# Edge peak of the plating current at small Wagner number

## Premises and conventions

I derive how the current density at the edge of an electrode, divided by its average, grows when the kinetic resistance of the surface becomes small compared with the ohmic resistance of the bath. My premises are these.

1. The state is steady, and the electrolyte has uniform composition and constant conductivity $\kappa$. The metal and the counter electrode are equipotentials.
2. The electrode borders on an insulator along a smooth line. Near this edge the two surfaces enclose a wedge of electrolyte of opening angle $\beta$, with $\pi/2<\beta<2\pi$. A flush electrode has $\beta=\pi$. The shape of the cell is fixed, and its size is set by one length $L$.
3. The average current density $j_{\rm avg}$ on the electrode is prescribed.
4. One kinetic law, either linear or Tafel, holds on the whole electrode.
5. The limit can be taken by matching. An outer solution, valid away from the edge, and an inner solution, valid close to it, agree together with their gradients in a range of distances between the two. I assume that the inner problem has one solution that matches in this way, with a potential continuous up to the corner and a positive current density there.

I write $\psi$ for the potential of the solution, measured from the value it would have next to the metal at equilibrium. On the electrode $\psi$ then equals the cathodic overpotential $\eta$, which I count as positive. The current density $j$ is positive for deposition, and the normal $n$ points into the electrolyte. Ohm's law and charge conservation give

$$\nabla^2\psi=0,\qquad \kappa\,\partial_n\psi=j\ \text{ on the electrode},\qquad \partial_n\psi=0\ \text{ on the insulator}.\tag{1}$$

I take both kinetic laws from the Butler–Volmer equation

$$j=j_0\left[e^{\alpha_cF\eta/RT}-e^{-\alpha_aF\eta/RT}\right],\tag{2}$$

where $j_0$ is the exchange current density, $\alpha_c$ and $\alpha_a$ are the transfer coefficients, $F$ is the Faraday constant, $R$ the gas constant and $T$ the temperature. Expanding to first order in $F\eta/RT$ gives the linear law, and dropping the second exponential gives the Tafel law:

$$\eta=R_{\rm ct}\,j,\quad R_{\rm ct}=\frac{RT}{(\alpha_a+\alpha_c)Fj_0};\qquad\qquad \eta=b\ln\frac{j}{j_0},\quad b=\frac{RT}{\alpha_cF}.\tag{3}$$

The slope $b$ refers to the natural logarithm. I define the Wagner number as $\mathrm{Wa}=(\kappa/L)\,d\eta/dj$, with the derivative taken at $j_{\rm avg}$. For the two laws,

$$\mathrm{Wa}_L=\frac{\kappa R_{\rm ct}}{L},\qquad \mathrm{Wa}_T=\frac{\kappa b}{L\,j_{\rm avg}}.\tag{4}$$

Below, the sign $\simeq$ means equality to leading order in the limit being taken.

## The outer solution and its singularity

The ohmic scale of potential in the cell is $j_{\rm avg}L/\kappa$. In this unit, the departure of the overpotential from its value at the average current density is, by (3) and (4),

$$\frac{\eta(j)-\eta(j_{\rm avg})}{j_{\rm avg}L/\kappa}=\begin{cases}\mathrm{Wa}_L\,(j/j_{\rm avg}-1)&\text{linear},\\ \mathrm{Wa}_T\,\ln(j/j_{\rm avg})&\text{Tafel}.\end{cases}\tag{5}$$

At any point where $j/j_{\rm avg}$ stays bounded and away from zero, the right side vanishes as $\mathrm{Wa}\to0$. The outer solution therefore has constant $\psi$ on the electrode. This is the primary distribution, and it is the same for both laws.

Near the edge I use polar coordinates $(r,\theta)$ in the plane normal to it, with the electrode at $\theta=0$ and the insulator at $\theta=\beta$. Derivatives along the edge, and terms from its curvature, carry factors $1/L$ where the transverse derivatives carry $1/r$. For $r\ll L$ they drop out at leading order, and Laplace's equation becomes two-dimensional.

The separable solutions that vanish on the electrode are $r^\lambda\sin\lambda\theta$. The condition on the insulator requires $\cos\lambda\beta=0$, so $\lambda$ is an odd multiple of $\pi/2\beta$. The Joule heat near the edge is proportional to $\int r^{2\lambda-1}dr$, which is finite for $\lambda>0$ and infinite for negative $\lambda$. The smallest positive root dominates as $r\to0$, and from here on I set

$$\lambda=\frac{\pi}{2\beta},\qquad p=1-\lambda=1-\frac{\pi}{2\beta}.\tag{6}$$

Using $j=(\kappa/r)\,\partial_\theta\psi$ at $\theta=0$, I can write the primary solution near the edge as

$$\psi-\text{const}\simeq\frac{A}{\kappa\lambda}\,r^\lambda\sin\lambda\theta,\qquad j\simeq A\,r^{-p}.\tag{7}$$

The primary problem is linear, so $A$ is proportional to $j_{\rm avg}$. Since $L$ is its one length, dimensions require

$$A=c\,j_{\rm avg}L^{p}.\tag{8}$$

The pure number $c$ is fixed by the shape of the cell and the position along the edge, and I take $c>0$. For the angles in premise 2 we have $0<p<1$, so the primary current density diverges at the edge while its integral converges. Because of this divergence, the right side of (5) cannot be neglected all the way to $r=0$, however small Wa is. The kinetics must be restored in an inner zone.

## Scaling the inner zone

Let the zone have a width $\ell$, still to be chosen. I put

$$r=\ell\rho,\qquad \psi=\eta_*+\frac{A\ell^{\lambda}}{\kappa}\,u(\rho,\theta),\qquad j_*=A\,\ell^{-p},\tag{9}$$

where $\eta_*$ is a constant that is also still free. The unit of $u$ is the ohmic drop that (7) produces over the distance $\ell$, up to the factor $1/\lambda$. Equation (1) and the matching to (7) become

$$\nabla^2u=0,\qquad \partial_\theta u\big|_{\theta=\beta}=0,\qquad u\simeq\frac{\rho^\lambda}{\lambda}\sin\lambda\theta\quad(\rho\to\infty).\tag{10}$$

The current density on the electrode is

$$j=j_*\,u_n,\qquad u_n\equiv\frac1\rho\,\partial_\theta u\big|_{\theta=0},\tag{11}$$

and $u_n\simeq\rho^{-p}$ far from the edge. The angle is the one parameter in (10). If I can choose $\ell$ and $\eta_*$ so that the kinetic condition also contains no parameter, then $u$ depends on $\beta$ alone, and the whole dependence on Wa sits in $j_*$.

### Linear kinetics

I take $\eta_*=0$. Inserting (9) and (11) into $\psi=R_{\rm ct}j$ gives

$$\frac{A\ell^\lambda}{\kappa}\,u=R_{\rm ct}A\ell^{\lambda-1}u_n,\qquad\text{that is,}\qquad u=\frac{\kappa R_{\rm ct}}{\ell}\,u_n.$$

The amplitude $A$ cancels. The remaining parameter disappears with the choice

$$\ell_L=\kappa R_{\rm ct}=L\,\mathrm{Wa}_L,\qquad\text{which leaves}\qquad u_n=u.\tag{12}$$

I call $C_L(\beta)$ the corner value of the solution of (10) and (12). By premise 5 it is finite and positive. The edge current density is $C_Lj_*=C_LA\ell_L^{-p}$, and with (8),

$$\boxed{\ \frac{j_{\rm edge}}{j_{\rm avg}}\simeq c\,C_L(\beta)\,\mathrm{Wa}_L^{-p}\ }\tag{13}$$

### Tafel kinetics

Here I take $\eta_*=b\ln(j_*/j_0)$, the overpotential that drives the current density $j_*$. The Tafel law $j=j_0e^{\psi/b}$ then reads

$$u_n=\exp\!\left(\frac{A\ell^\lambda}{\kappa b}\,u\right).$$

The exchange current density has gone, but $A$ remains in the exponent. I remove it by requiring $A\ell^\lambda=\kappa b$. By (8) and (4) this condition is $c\,(\ell/L)^{1-p}=\mathrm{Wa}_T$, so

$$\ell_T=L\left(\frac{\mathrm{Wa}_T}{c}\right)^{1/(1-p)},\qquad\text{which leaves}\qquad u_n=e^{u}.\tag{14}$$

The current scale follows from (8) and (9):

$$\frac{j_*}{j_{\rm avg}}=c\left(\frac{\ell_T}{L}\right)^{-p}=c\left(\frac{\mathrm{Wa}_T}{c}\right)^{-p/(1-p)}=c^{1/(1-p)}\,\mathrm{Wa}_T^{-p/(1-p)}.$$

I call $C_T(\beta)$ the corner value of $e^u$ for the solution of (10) and (14). Then

$$\boxed{\ \frac{j_{\rm edge}}{j_{\rm avg}}\simeq c^{1/(1-p)}\,C_T(\beta)\,\mathrm{Wa}_T^{-p/(1-p)}\ }\tag{15}$$

In terms of the angle, $p/(1-p)=2\beta/\pi-1$. For a flush electrode $p=1/2$, and the two powers are $\mathrm{Wa}_L^{-1/2}$ and $\mathrm{Wa}_T^{-1}$.

Both choices of width can be written as $\ell=\kappa\,d\eta/dj$ with the derivative taken at $j_*$, since $A\ell^\lambda=j_*\ell$. This shows why the exponents differ. With linear kinetics the derivative is a constant. With Tafel kinetics it is $b/j_*$, which falls as the peak rises, so the zone is narrower than $L\,\mathrm{Wa}_T$ by the factor $j_{\rm avg}/j_*$ and the singularity is followed closer to the edge.

### Consistency of the matching

By (12) and (14), $\ell/L\to0$ in both cases, so a range $\ell\ll r\ll L$ exists. I examine it at $r=\sqrt{\ell L}$, where $\rho^\lambda$ grows as a negative power of Wa.

The outer solution treats the electrode as an equipotential. In the inner solution $u_n\simeq\rho^{-p}$ implies $u\simeq\rho^{-p}$ on the electrode for linear kinetics and $u\simeq-p\ln\rho$ for Tafel kinetics. Both vanish relative to $\rho^\lambda$. The constant $\eta_*$ differs from $\eta(j_{\rm avg})$, in the unit of $u$, by $j_{\rm avg}/j_*$ in the first case and by $\ln(j_*/j_{\rm avg})$ in the second. These also vanish relative to $\rho^\lambda$, since a logarithm grows more slowly than a power.

Finally, the zone carries a current of order $j_*\ell$ per unit length of edge, against $j_{\rm avg}L$ for the electrode. The ratio is $c\,(\ell/L)^{1-p}$, which equals $c\,\mathrm{Wa}_L^{1-p}$ or $\mathrm{Wa}_T$ and tends to zero. Redistributing this current leaves $A$ unchanged at leading order.

## The Tafel inner problem in closed form

I can write down the solution of (10) and (14) for any of the angles considered. Let

$$z=\rho e^{\mathrm i\theta},\qquad \nu=\frac{1}{2\lambda}=\frac{\beta}{\pi},\qquad w=\nu z^\lambda,$$

so that the wedge maps onto the first quadrant of the $w$ plane. With the Hankel function $H=J_\nu+\mathrm iY_\nu$, I claim that

$$u=-\ln\left[\frac{\pi\nu}{2}\,|z|\,|H(w)|^2\right].\tag{16}$$

I verify the four conditions in turn.

**Laplace's equation.** $H(w)$ is a constant multiple of the modified Bessel function $K_\nu(-\mathrm iw)$. For real order, $K_\nu$ has no zeros in the closed right half-plane, so $H$ has none in the first quadrant. Hence $u$ is the real part of an analytic function inside the wedge, and is harmonic. On analytic functions $\partial_\theta=\mathrm iz\,d/dz$, and $z\,dw/dz=\lambda w$, so

$$\partial_\theta u=-\mathrm{Re}\left[\mathrm i\left(1+2\lambda\frac{wH'}{H}\right)\right]=\frac1\nu\,\mathrm{Im}\,\frac{wH'(w)}{H(w)}.\tag{17}$$

**The insulator.** At $\theta=\beta$ we have $w=\mathrm it$ with $t$ real and positive. Then $wH'/H=tK_\nu'(t)/K_\nu(t)$ is real, and (17) vanishes as required.

**The electrode.** At $\theta=0$ the argument $w$ is real. The Wronskian $J_\nu Y_\nu'-J_\nu'Y_\nu=2/\pi w$ gives $\mathrm{Im}(wH'/H)=2/(\pi|H|^2)$. Dividing (17) by $\rho$, I find

$$u_n=\frac{2}{\pi\nu\rho\,\left[J_\nu^2(w)+Y_\nu^2(w)\right]},\qquad w=\nu\rho^\lambda.\tag{18}$$

By (16) this is $e^u$, which is the kinetic condition.

**The far field.** For large $|w|$, $|H|^2\simeq(2/\pi|w|)\,e^{-2\,\mathrm{Im}\,w}$. Substitution in (16) gives

$$u\simeq2\nu\rho^\lambda\sin\lambda\theta-p\ln\rho.$$

Since $2\nu=1/\lambda$, this agrees with (10).

To obtain the corner value I use $|H|\simeq(\Gamma(\nu)/\pi)\,(2/|w|)^\nu$ for small $w$. Because $|w|^{2\nu}=\nu^{2\nu}\rho$, the factor $\rho$ in (18) cancels and the limit is finite:

$$C_T(\beta)=\frac{\pi}{\Gamma(\nu)^2}\left(\frac{\nu}{2}\right)^{2\nu-1},\qquad \nu=\frac\beta\pi.\tag{19}$$

As $\beta\to\pi/2$ this tends to 1, in agreement with the disappearance of the singularity at $p=0$. For the flush electrode it gives $C_T=\pi/2$.

## Both constants for a flush electrode

For $\beta=\pi$ a conservation law gives the corner value for either kinetic law. I use $x=\rho\cos\theta$ and $y=\rho\sin\theta$, so that the electrode is the half-line $x>0$, $y=0$, and subscripts $x,y$ denote derivatives. Define the vector field

$$\mathbf P=\left(\tfrac12(u_y^2-u_x^2),\ -u_xu_y\right).$$

Its divergence is

$$u_yu_{xy}-u_xu_{xx}-u_{xy}u_y-u_xu_{yy}=-u_x\nabla^2u=0.$$

The total outward flux of $\mathbf P$ from a large half-disk centred on the corner, with a small half-disk of radius $\epsilon$ removed, is therefore zero. The boundary has four parts.

On the large arc $u\simeq2\rho^{1/2}\sin(\theta/2)$, so $u_x\simeq-\rho^{-1/2}\sin(\theta/2)$ and $u_y\simeq\rho^{-1/2}\cos(\theta/2)$. Then $\mathbf P\simeq(\cos\theta,\sin\theta)/2\rho$. This field is radial, and its flux through an arc of length $\pi\rho$ is $\pi/2$.

On the insulator the outward flux density is $-P_y=u_xu_y$, which vanishes because $u_y=0$.

At the corner the normal derivative $u_y$ has a finite jump, which gives the gradient of a harmonic function a logarithmic singularity. The flux through the small arc is of order $\epsilon\ln^2\epsilon$ and tends to zero.

On the electrode I write the kinetic condition as $u_y=G'(u)$, with $G=u^2/2$ for the linear law and $G=e^u$ for the Tafel law. The outward flux is the integral of a total derivative:

$$\int_0^\infty u_xu_y\,dx=\int_0^\infty\frac{dG}{dx}\,dx=-G\big|_{\rm corner}.$$

The upper limit contributes nothing, because $G$ equals $u_n^2/2$ or $u_n$, and $u_n\to0$ far from the edge.

Adding the four parts gives $G|_{\rm corner}=\pi/2$. For the linear law this says $C_L^2/2=\pi/2$, and for the Tafel law it gives $C_T$ directly:

$$C_L(\pi)=\sqrt\pi,\qquad C_T(\pi)=\frac\pi2.\tag{20}$$

The second value agrees with (19), which I obtained by an independent route.

## The amplitude for a disk

It remains to find $c$. I take a disk of radius $a$, flush with an infinite insulating plane, under a half-space of electrolyte with the counter electrode at infinity, and I set $L=a$. Let $s$ be the distance from the axis and $h$ the height above the plane. Oblate spheroidal coordinates are defined by

$$s=a\sqrt{(1+\xi^2)(1-\zeta^2)},\qquad h=a\,\xi\zeta.$$

The disk is $\xi=0$ and the insulator is $\zeta=0$. A function of $\xi$ alone satisfies the condition on the insulator, and for it Laplace's equation reduces to $\partial_\xi[(1+\xi^2)\,\partial_\xi\psi]=0$. The solution that rises by $V$ between the disk and infinity is

$$\psi=\text{const}+\frac{2V}{\pi}\arctan\xi.$$

On the disk, $dh=a\zeta\,d\xi$ along the normal and $\zeta=\sqrt{1-s^2/a^2}$. Hence $j=2\kappa V/(\pi a\zeta)$. Integrating over the disk gives the total current $4\kappa aV$, so $j_{\rm avg}=4\kappa V/\pi a$ and

$$\frac{j}{j_{\rm avg}}=\frac{1}{2\sqrt{1-s^2/a^2}}.\tag{21}$$

Putting $s=a-r$ with $r\ll a$ gives $j\simeq j_{\rm avg}\sqrt{a/8r}$. Comparison with (7) and (8) confirms $p=1/2$ and yields $c=1/\sqrt8$. With (20), the results (12) to (15) become

$$\frac{j_{\rm edge}}{j_{\rm avg}}\simeq\sqrt{\frac{\pi}{8\,\mathrm{Wa}_L}},\qquad \ell_L=a\,\mathrm{Wa}_L\qquad\text{(linear)},\tag{22}$$

$$\frac{j_{\rm edge}}{j_{\rm avg}}\simeq\frac{\pi}{16\,\mathrm{Wa}_T},\qquad \ell_T=8a\,\mathrm{Wa}_T^2\qquad\text{(Tafel)}.\tag{23}$$

The Tafel profile near the edge is (18) with $\nu=1$, divided by $C_T=\pi/2$:

$$\frac{j(r)}{j_{\rm edge}}\simeq\frac{4}{\pi^2\rho\,\left[J_1^2(\sqrt\rho)+Y_1^2(\sqrt\rho)\right]},\qquad \rho=\frac{r}{\ell_T}.\tag{24}$$

These are the leading terms as $\mathrm{Wa}\to0$ under premises 1 to 5. By (4), the linear peak ratio is independent of the applied current and proportional to $\sqrt{j_0a/\kappa}$. The Tafel peak ratio is independent of $j_0$ and proportional to $j_{\rm avg}a/\kappa$, so the edge current density itself grows as $j_{\rm avg}^2$.

## Illustration: a flush wafer in a low-acid copper bath

I model a wafer of diameter 300 mm at 298 K as the equipotential disk of the last section, with $a$ = 150 mm. For a model low-acid copper bath I assume $\kappa$ = 5 S/m, $j_0$ = 20 A/m², $\alpha_c$ = 0.5 and $\alpha_a$ = 1.5. All four are assumed parameters, and the results are those of this model. Equation (3) gives $R_{\rm ct}$ = 6.42 × 10⁻⁴ Ω m² and $b$ = 51.4 mV.

I apply a small current to reach the linear regime and a large one to reach the Tafel regime. Equations (4), (22) and (23) give these leading-order values.

| Quantity | Linear | Tafel |
|---|---|---|
| $j_{\rm avg}$ (A/m²) | 0.2 | 200 |
| Wagner number | 0.0214 | 0.00856 |
| Zone width $\ell$ (mm) | 3.21 | 0.0879 |
| $j_{\rm edge}/j_{\rm avg}$ | 4.28 | 22.9 |
| $j_{\rm edge}$ (A/m²) | 0.857 | 4590 |

Both Wagner numbers are small compared with 1, and both widths are small compared with the radius. I check each kinetic law against (2). In the linear case the overpotential at the edge is 0.550 mV, where (2) differs from the linear law by 1.1 %. In the Tafel case the dropped exponential, divided by the retained one, is $(j_0/j)^{(\alpha_a+\alpha_c)/\alpha_c}$. At the centre, where (21) has its minimum $j_{\rm avg}/2$, this ratio is 0.16 %.

For the Tafel case, the next table compares the profile (24) with the primary singularity $\sqrt{a/8r}$ that it replaces.

| Distance $r$ from the edge (mm) | $j/j_{\rm avg}$ from (24) | $\sqrt{a/8r}$ |
|---|---|---|
| 0 | 22.9 | infinite |
| 0.01 | 19.0 | 43.3 |
| 0.1 | 11.1 | 13.7 |
| 1 | 4.20 | 4.33 |

By (24) the current density has fallen to half its edge value at $\rho$ = 1.02, which is 0.0901 mm from the rim. Halving the conductivity of the model bath halves both Wagner numbers. This raises the linear peak ratio by the factor $\sqrt2$, to 6.06, and doubles the Tafel peak ratio, to 45.9, while the Tafel zone shrinks to a quarter of its width.

The Tafel profile (24) follows the primary singularity $\sqrt{a/8r}$ toward the rim until $r$ is of order $\ell_T$, and then levels off at its finite edge value. I plot both against $r$ on logarithmic axes, with $a$ = 150 mm and $j_{\rm avg}$ = 200 A/m², for $\kappa$ = 5 S/m and for half that conductivity. The less conductive bath stays on the same singular curve closer to the edge, and so levels off at $j/j_{\rm avg}$ = 45.9 instead of 22.9.

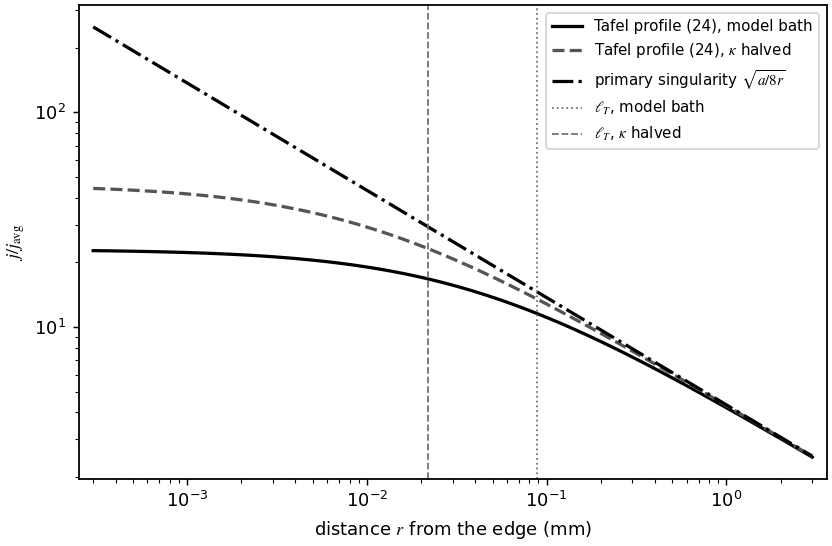

